You are building a one-electron model of a crystal and want its sites to be nearly transparent to electrons of 2.07 eV. Each site is an attractive spherical well: a core of radius 0.035 nm inside a shell that is 5 eV deep and ends at 0.14 nm. Only the core depth is free. The total cross section of a single well must stay below 0.015 nm², even if the core depth is off by 25 eV in either direction.

Which nominal core depth do you choose?

**A.** 0 eV  
**B.** 50 eV  
**C.** 175 eV  
**D.** 225 eV

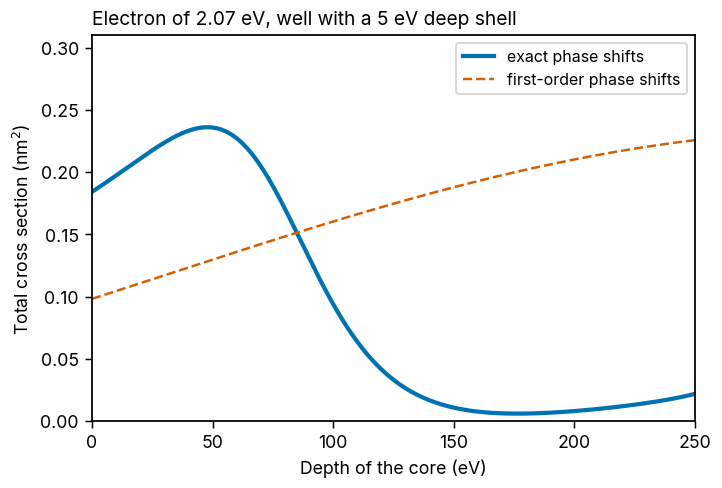

**Answer: C.** Follow the solid blue curve from 150 to 200 eV: the whole interval meets the specification. Here the s-wave phase shift $\delta_0$ passes close to $\pi$. Since the s-wave cross section is $(4\pi/k^2)\sin^2\delta_0$, with $k$ the wave number outside the well, it almost vanishes. The small remainder at the minimum is nearly all p wave, which the core depth alone does not cancel.

**Why the others fail**

- **A** is the best choice on the dashed curve, which rises all the way. That curve uses first-order phases, calculated as if the wave inside the well were undisturbed. The exact curve shows that the shell alone already scatters more than ten times the permitted amount. Adding the right attractive core cancels most of this.
- **B** is tolerant of depth errors, because the blue curve is nearly flat there, but it is flat at a maximum. With $4\pi/k^2 = 0.232$ nm², the peak lies slightly above the most that an s wave can give. So $\delta_0$ is near $\pi/2$, and a little p wave is added.
- **D** meets the limit at its nominal depth but not across the tolerance: check the right-hand edge of the plot. Beyond the minimum, $\delta_0$ moves past $\pi$ and s-wave scattering returns, while the p-wave part grows too. At 250 eV the p wave is the larger of the two, and together they exceed the limit.